Pólya recurrence and the number of distinct sites visited

1. Statement

A walker starts at site 0 of a lattice in d dimensions. At each step it jumps to one of its q nearest neighbours, each with probability 1/q, independently of all earlier steps. The lattice is the chain, the square lattice or one of the cubic lattices (sc, bcc, fcc), either infinite or closed periodically into a box of N sites. Let P_n(l) be the probability of being at site l after n steps, and let

λ(k) = (1/q) Σ_e cos(k·e),

with the sum over the jump vectors e. For 0 ≤ z < 1 the lattice Green function at the origin is

P(0;z) = Σ_n P_n(0) zⁿ = ⟨1/(1 − zλ(k))⟩.   (1)

The brackets denote the average over the Brillouin zone, or over the N allowed wave vectors of a box. The limit P(0;1) as z rises to 1, finite or infinite, is the mean number of visits to the origin, the start included. Let s_n be the number of distinct sites occupied in steps 0 to n and S_n its mean, so that S_0 = 1.

(a) The probability of ever returning to the origin is

R = 1 − 1/P(0;1).   (2)

The walk is recurrent (R = 1) on the chain, on the square lattice and in every periodic box. It is transient (R < 1) on the infinite cubic lattices.

(b) The mean number of distinct sites has the generating function

S(z) = Σ_n S_n zⁿ = 1/[(1 − z)² P(0;z)].   (3)

(c) On the infinite lattices, with ~ meaning that the ratio of the two sides tends to 1 as n → ∞,

S_n ~ √(8n/π)   (chain),
S_n ~ πn/ln(8n)   (square lattice),
S_n ~ n/P(0;1)   (cubic lattices).   (4)

The constants of the cubic lattices are:

lattice    P(0;1)    R    new sites per step, 1/P(0;1)
sc    1.516    0.341    0.659
bcc    1.393    0.282    0.718
fcc    1.345    0.256    0.744

(d) If each site of an infinite cubic lattice is a trap with probability c, independently of the others, the probability of avoiding all traps for n steps tends to exp[−cn/P(0;1)] as c → 0 at fixed cn.

2. The smallest model: a vacancy on four sites

Take one conventional cube of the fcc lattice, of edge a, with periodic boundaries. It holds four sites, at (0,0,0), (a/2)(0,1,1), (a/2)(1,0,1) and (a/2)(1,1,0). The twelve jump vectors are (a/2)(±1,±1,0) and their permutations. The four vectors lying in one coordinate plane differ by periods of the box and lead to the same site. A vacancy therefore jumps to each of the other three sites with probability 1/3.

The transition matrix W is 4 × 4, with zeros on the diagonal and 1/3 elsewhere. The uniform vector has eigenvalue 1. The three independent vectors whose components add up to zero have eigenvalue −1/3. These are the four values of λ.

Solution by counting. The first step leaves the origin. Each later step, until the return, hits the origin with probability 1/3 and misses it with probability 2/3. The probability of a first return at step n is

F_n(0) = (1/3)(2/3)ⁿ⁻²,   n ≥ 2.   (5)

These probabilities add up to 1, and the mean return time is 4 steps. A given site other than the origin is still unvisited after n steps with probability (2/3)ⁿ. There are three such sites, so

S_n = 4 − 3(2/3)ⁿ.   (6)

Solution by the Green function. The average (1) over the four eigenvalues is

P(0;z) = (1/4)[1/(1 − z) + 3/(1 + z/3)] = (3 − 2z)/[(1 − z)(3 + z)].   (7)

The pole at z = 1 makes P(0;1) infinite, and (2) gives R = 1, as counted. Moreover

1 − 1/P(0;z) = z²/(3 − 2z),

whose power series has the coefficients (5). Inserting (7) in (3) gives

S(z) = (3 + z)/[(1 − z)(3 − 2z)] = 4/(1 − z) − 3/(1 − 2z/3),

whose coefficients are (6). Both general formulas thus reproduce the count at every n.

A transient version. Let the vacancy be removed from the cell with probability 1 − z before each step. It then completes n steps and no more with probability (1 − z)zⁿ, and its mean number of site visits, the start included, is 1/(1 − z). Step n takes place with probability zⁿ, so the mean number of visits to the origin is P(0;z), which is finite. Weighting (5) and (6) accordingly gives

return probability = Σ_n F_n(0) zⁿ = z²/(3 − 2z) = 1 − 1/P(0;z),

mean number of distinct sites = Σ_n (1 − z) zⁿ S_n = (3 + z)/(3 − 2z) = [1/(1 − z)]/P(0;z).

The first line has the form of (2). The second has the form of the three-dimensional law in (4): the number of distinct sites is the number of visits divided by the Green function. For an assumed z = 0.9 the vacancy makes on average 10 visits, of which 3.08 are to the origin. It returns with probability 0.675 and sees 3.25 distinct sites.

3. Proof of the general identities

One step maps P_n(l) to (1/q) Σ_e P_n(l − e), which multiplies the lattice Fourier transform by λ(k). The transform of the initial distribution is 1, so P_n(0) = ⟨λⁿ⟩. Since |λ| ≤ 1, the geometric series converges for z < 1 and gives (1).

Let F_n(l) be the probability that step n ≥ 1 is the first step to end on l. Let F(l;z) and P(l;z) be the generating functions of F_n(l) and P_n(l). A walker found at l after n ≥ 1 steps arrived there first at some step j and then made a closed path of n − j steps. By the independence of the steps and translation invariance, the closed path has probability P_(n−j)(0). Hence

P_n(l) = Σ_j F_j(l) P_(n−j)(0),   j = 1, …, n.

The generating function of a convolution is a product. Adding the term n = 0 gives

P(0;z) = 1 + F(0;z) P(0;z),
P(l;z) = F(l;z) P(0;z) for l ≠ 0.   (8)

First returns at different steps exclude one another, so R = Σ_n F_n(0). The terms are non-negative, and this sum is the limit of F(0;z) = 1 − 1/P(0;z) as z rises to 1. This proves (2).

Let Δ_n be the probability that step n ends on a site not occupied before, with Δ_0 = 1. Then S_n = Δ_0 + … + Δ_n, and for n ≥ 1 the probability Δ_n is the sum of F_n(l) over all l ≠ 0. Conservation of probability gives Σ_l P(l;z) = 1/(1 − z). With (8), the generating function of the Δ_n is

Δ(z) = 1 + [1/(1 − z) − P(0;z)]/P(0;z) = 1/[(1 − z) P(0;z)].   (9)

Forming partial sums divides a generating function by 1 − z, which proves (3).

Equation (9) can also be written Δ(z) = [1 − F(0;z)]/(1 − z). Its coefficients are

Δ_n = 1 − F_1(0) − … − F_n(0).   (10)

The probability of finding a new site at step n thus equals the probability of not having returned to the origin within n steps. It is non-increasing and tends to 1 − R. The arithmetic means of a convergent sequence have the same limit, so

S_n/n → 1 − R = 1/P(0;1),   and   S_n ≥ 1 + n/P(0;1) for every n.   (11)

4. The infinite lattices

Recurrence. The quantity 1 − λ(k) is an average of the non-negative terms 1 − cos(k·e). It vanishes when every k·e is a multiple of 2π. The jump vectors generate the lattice, so k must then be a reciprocal lattice vector, and k = 0 is the single zero in the zone. With b the jump length, the symmetry of these lattices gives

1 − λ(k) = b²k²/(2d) + O(k⁴).

Where λ ≤ 0 the integrand of (1) lies between 1/2 and 1. Where λ > 0 it increases with z towards 1/(1 − λ). Therefore P(0;1) is finite or infinite together with the integral of k^(d−1)/k² over k near 0. This integral diverges for d = 1 and d = 2 and converges for d = 3. In a periodic box the wave vector k = 0 contributes 1/[N(1 − z)], which diverges. With (2) this completes (a), and (11) gives the third line of (4).

For the explicit averages put x_j = cos θ_j. Here θ_j = k_j a for the chain, the square lattice and sc, and θ_j = k_j a/2 for bcc and fcc, a being the spacing or the cube edge. Then

chain: λ = x₁,
square: λ = (x₁ + x₂)/2,
sc: λ = (x₁ + x₂ + x₃)/3,
bcc: λ = x₁x₂x₃,
fcc: λ = (x₁x₂ + x₂x₃ + x₃x₁)/3.

Each λ is periodic in the reciprocal lattice and even in every θ_j, so the zone average equals the average over independent angles uniform between 0 and π.

Chain. The odd moments of x₁ vanish. The even ones are u_m = ⟨x₁²ᵐ⟩ = (2m)!/[4ᵐ(m!)²], and they sum to P(0;z) = 1/√(1 − z²). Equation (9) becomes Δ(z) = (1 + z)/√(1 − z²), so Δ_(2m) = Δ_(2m+1) = u_m. Induction with u_(m+1) = u_m(2m + 1)/(2m + 2) gives u_0 + … + u_m = (2m + 1)u_m. Hence

S_(2m) = (4m + 1)u_m.

Stirling's formula gives u_m ~ 1/√(πm), and so S_n ~ √(8n/π). Odd n follow the same law because one step adds at most one site. At n = 100 the closed form gives 15.997 sites and the asymptotic form gives 15.958.

Square lattice. The sum and the difference of the two coordinates perform independent chain walks, so P_(2m)(0) = u_m². The Green function, denoted Q(z) for later use, is

Q(z) = Σ_m u_m² z²ᵐ = (2/π)K(z).

Here K(z) is the complete elliptic integral of modulus z, the integral of 1/√(1 − z² sin²φ) over φ from 0 to π/2. As z → 1, K(z) − ln[4/√(1 − z²)] tends to zero, so that

Q(z) ~ (1/π) ln[8/(1 − z)].

Karamata's Tauberian theorem states that if Δ_n ≥ 0 and Δ(z) ~ g(1/(1 − z))/(1 − z), with g slowly varying, then Δ_0 + … + Δ_n ~ n g(n). By (9) it applies with g(y) = π/ln(8y) and gives the second line of (4). Since ln(8n)/ln n → 1, the factor 8 carried over from Q does not affect this limiting ratio.

Cubic lattices. Fix x = x₃ = cos θ and average 1/(1 − λ) over the other two angles. For sc,

1 − λ = [(3 − x)/3] [1 − (2/(3 − x))(x₁ + x₂)/2],

which is the square-lattice problem with z = 2/(3 − x). For bcc, the geometric series in x x₁x₂ averages to Σ_m u_m² x²ᵐ = Q(|x|).

For fcc, 1/(1 − λ) = 3/(A − Bx₁) with A = 3 − x x₂ and B = x + x₂. The average over θ₁ is 3/√(A² − B²). With t = tan(θ₂/2) the average over θ₂ becomes

(6/π) ∫₀^∞ dt/√([2(1 − x) + 4t²][4 + 2(1 + x)t²]) = (3/4) Q(√(3 + x²)/2).

The last step uses ∫₀^∞ dt/√[(t² + α²)(t² + β²)] = K(√(1 − α²/β²))/β, valid for 0 < α ≤ β, with α² = (1 − x)/2 and β² = 2/(1 + x). One angle remains in each case. The results are Watson's three integrals, whose closed forms contain the gamma function Γ:

sc: P(0;1) = (1/π) ∫₀^π [3/(3 − x)] Q(2/(3 − x)) dθ = √6 Γ(1/24)Γ(5/24)Γ(7/24)Γ(11/24)/(32π³),

bcc: P(0;1) = (1/π) ∫₀^π Q(|x|) dθ = Γ(1/4)⁴/(4π³),

fcc: P(0;1) = (3/(4π)) ∫₀^π Q(√(3 + x²)/2) dθ = 9Γ(1/3)⁶/(2^(14/3) π⁴).

They give the table in section 1.

Three recurrent walks, on the four-site cell, the chain and the square lattice, are compared with the transient walk on the infinite fcc lattice by plotting the return probability 1 − 1/P(0;z) against the removal probability per step, 1 − z, of section 2. As 1 − z falls, the return probability quickly approaches 1 in the cell and on the chain, but on the square lattice it does so only logarithmically and is still 0.77 at 1 − z = 1 × 10⁻⁵. On the infinite fcc lattice it levels off at R = 0.256.

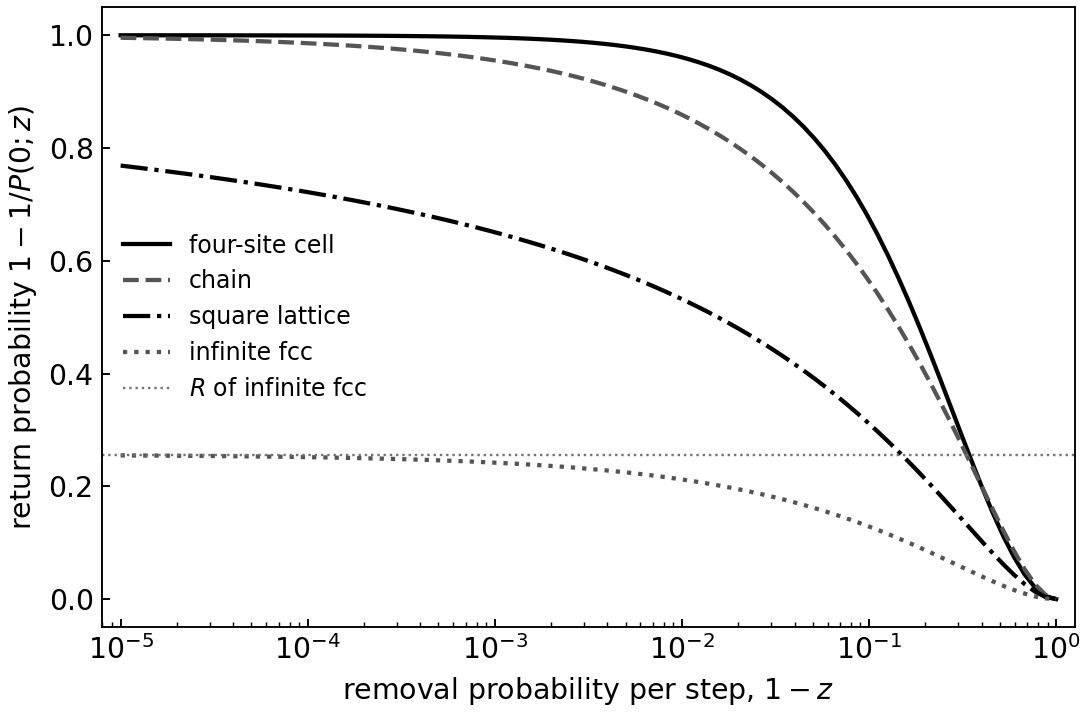

5. The four-site cell compared with the infinite fcc lattice

The first steps. Expanding powers of the fcc λ, with ⟨x_j²⟩ = 1/2, ⟨x_j⁴⟩ = 3/8 and vanishing odd moments, gives for the infinite lattice

P_1(0) = 0,   P_2(0) = 1/12,   P_3(0) = 1/36,   P_4(0) = 5/192.

By (8), F_1(0) = 0, F_2(0) = P_2(0), F_3(0) = P_3(0) and F_4(0) = P_4(0) − P_2(0)². Equation (10) then yields S_n, listed here beside (6) and beside the lower bound (11) for the infinite lattice.

n    four sites    infinite fcc    1 + n/P(0;1)
1    2    2    1.744
2    2.667    2.917    2.487
3    3.111    3.806    3.231
4    3.407    4.675    3.975

The two part at the second step, where four of the twelve jumps lead back to the origin in the cell and one does in the infinite lattice. In the cell Δ_n = (2/3)ⁿ⁻¹ for n ≥ 1, which tends to zero. In the infinite lattice Δ_n tends to 0.744. At fixed n, a box too large for the walk to reach around it has the Δ_n of the infinite lattice, yet every box is recurrent. The limits n → ∞ and N → ∞ of Δ_n therefore do not commute.

The search for one trap. The constant P(0;1) of the infinite lattice can still be recovered from finite boxes. Place one trap with equal probability on any of the N sites, the starting site included. The walker has not met it after n steps with probability 1 − S_n/N, so the mean number of steps to capture is

M_N = Σ_n (1 − S_n/N),   n = 0, 1, 2, ….

Separate the term k = 0 in (1) by writing P(0;z) = 1/[N(1 − z)] + G_N(z). Then (3) gives

1/(1 − z) − S(z)/N = N G_N(z)/[1 + N(1 − z)G_N(z)].

The left side tends to M_N as z → 1, and G_N(z) stays finite. Hence

M_N = N G_N(1),   G_N(1) = (1/N) Σ_(k≠0) 1/(1 − λ(k)).   (12)

For four sites, G_4(1) = (1/4) × 3 × (3/4) = 9/16 and M_4 = 9/4. A direct count agrees: with probability 3/4 the vacancy does not start on the trap, and it then needs 3 steps on average.

A box of L × L × L cubes has N = 4L³ sites. Its allowed angles are θ_j = πm_j/L with m_j = 0, …, 2L − 1. Each wave vector occurs twice in this list, because adding π to all three angles adds a reciprocal lattice vector. For L = 1 the list reproduces the eigenvalues of W. For L = 2 each x_j runs through 1, 0, −1, 0, and λ takes the values 1, 1/3, 0 and −1/3 with multiplicities 1, 6, 16 and 9. Thus

G_32(1) = [6 × (3/2) + 16 + 9 × (3/4)]/32.

Carrying out (12) in the same way for the next two boxes gives:

L    N    G_N(1)    M_N
1    4    0.562    2.25
2    32    0.992    31.75
3    108    1.115    120.4
4    256    1.174    300.4

These four values of G_N(1) increase with L and lie below the infinite-lattice value 1.345, which is their limit. To prove the limit, regard (12) as a Riemann sum for ⟨1/(1 − λ)⟩. Outside a small sphere |k| < ε the integrand is continuous. Inside it the terms are bounded by a constant times 1/k², and their contribution is at most a constant times ε, whatever L is. Letting first L → ∞ and then ε → 0 gives G_N(1) → P(0;1). With the trap fraction c = 1/N, the result for large boxes is M_N ~ P(0;1)/c.

6. A vacancy searching for dilute solute traps in aluminium

Model aluminium as an infinite fcc lattice containing one vacancy, which exchanges with each of its twelve neighbours at a constant rate w. Represent a solute by a single immobile site that captures the vacancy on first arrival, does not release it and leaves all other jump rates unchanged. Each site is such a trap with probability c, independently of the other sites and of the vacancy's starting point.

A given path survives if all of its s_n distinct sites are free of traps, which has probability (1 − c) raised to the power s_n. With E denoting the mean over paths, the survival probability is

Φ_n = E[exp(s_n ln(1 − c))] ≥ exp(S_n ln(1 − c)),

where the bound is Jensen's inequality for the convex exponential function.

For nearest-neighbour walks on the cubic lattices, the Dvoretzky–Erdős law of large numbers states that s_n/n converges in probability to the limit of its mean, which is 1/P(0;1) by (11). As c → 0 at fixed cn, the exponent s_n ln(1 − c) therefore converges in probability to −cn/P(0;1). The exponential lies between 0 and 1, so its mean converges as well:

Φ_n → exp(−n/n_c),   n_c = P(0;1)/c.

This proves (d). The decay constant n_c coincides with the large-box form of M_N.

The number of jumps in a time t has a Poisson distribution of mean 12wt, and its relative spread vanishes in the same limit. The survival probability in time is then exp(−t/τ), with

1/τ = 12wc/P(0;1).   (13)

The jump length is b = a/√2, so the vacancy diffusion coefficient is D = 12wb²/6 = wa². The number density of traps is ρ = 4c/a³. Define a capture radius r by equating (13) to Smoluchowski's rate 4πDrρ for steady diffusion to dilute absorbing spheres. This gives

r = 3a/[4πP(0;1)] = 0.178 a,

independent of w and c.

For numbers, assume the rate w = ν₀ exp(−E_m/(k_B T)), with an assumed migration energy E_m = 0.6 eV and an attempt frequency assumed equal to k_B Θ_D/h. Here k_B is Boltzmann's constant, h is Planck's constant and Θ_D = 428 K is the Debye temperature of Al (compiled value, Wikipedia). The rates and times that follow belong to this model.

The attempt frequency is ν₀ = 8.92 × 10¹² s⁻¹, and at T = 400 K the exchange rate is w = 2.46 × 10⁵ s⁻¹. For a trap fraction c = 10⁻⁴, the dilute-limit formulas give n_c = 1.34 × 10⁴ jumps and τ = 4.56 ms. A free walk of n_c jumps has a root-mean-square displacement b√n_c = 82.0 a. Counting every jump as the test of a new site would give the shorter time 1/(12wc) = 3.39 ms. The factor P(0;1) between the two times arises because, in a long walk, a fraction R = 0.256 of the jumps ends on sites that the vacancy has already searched.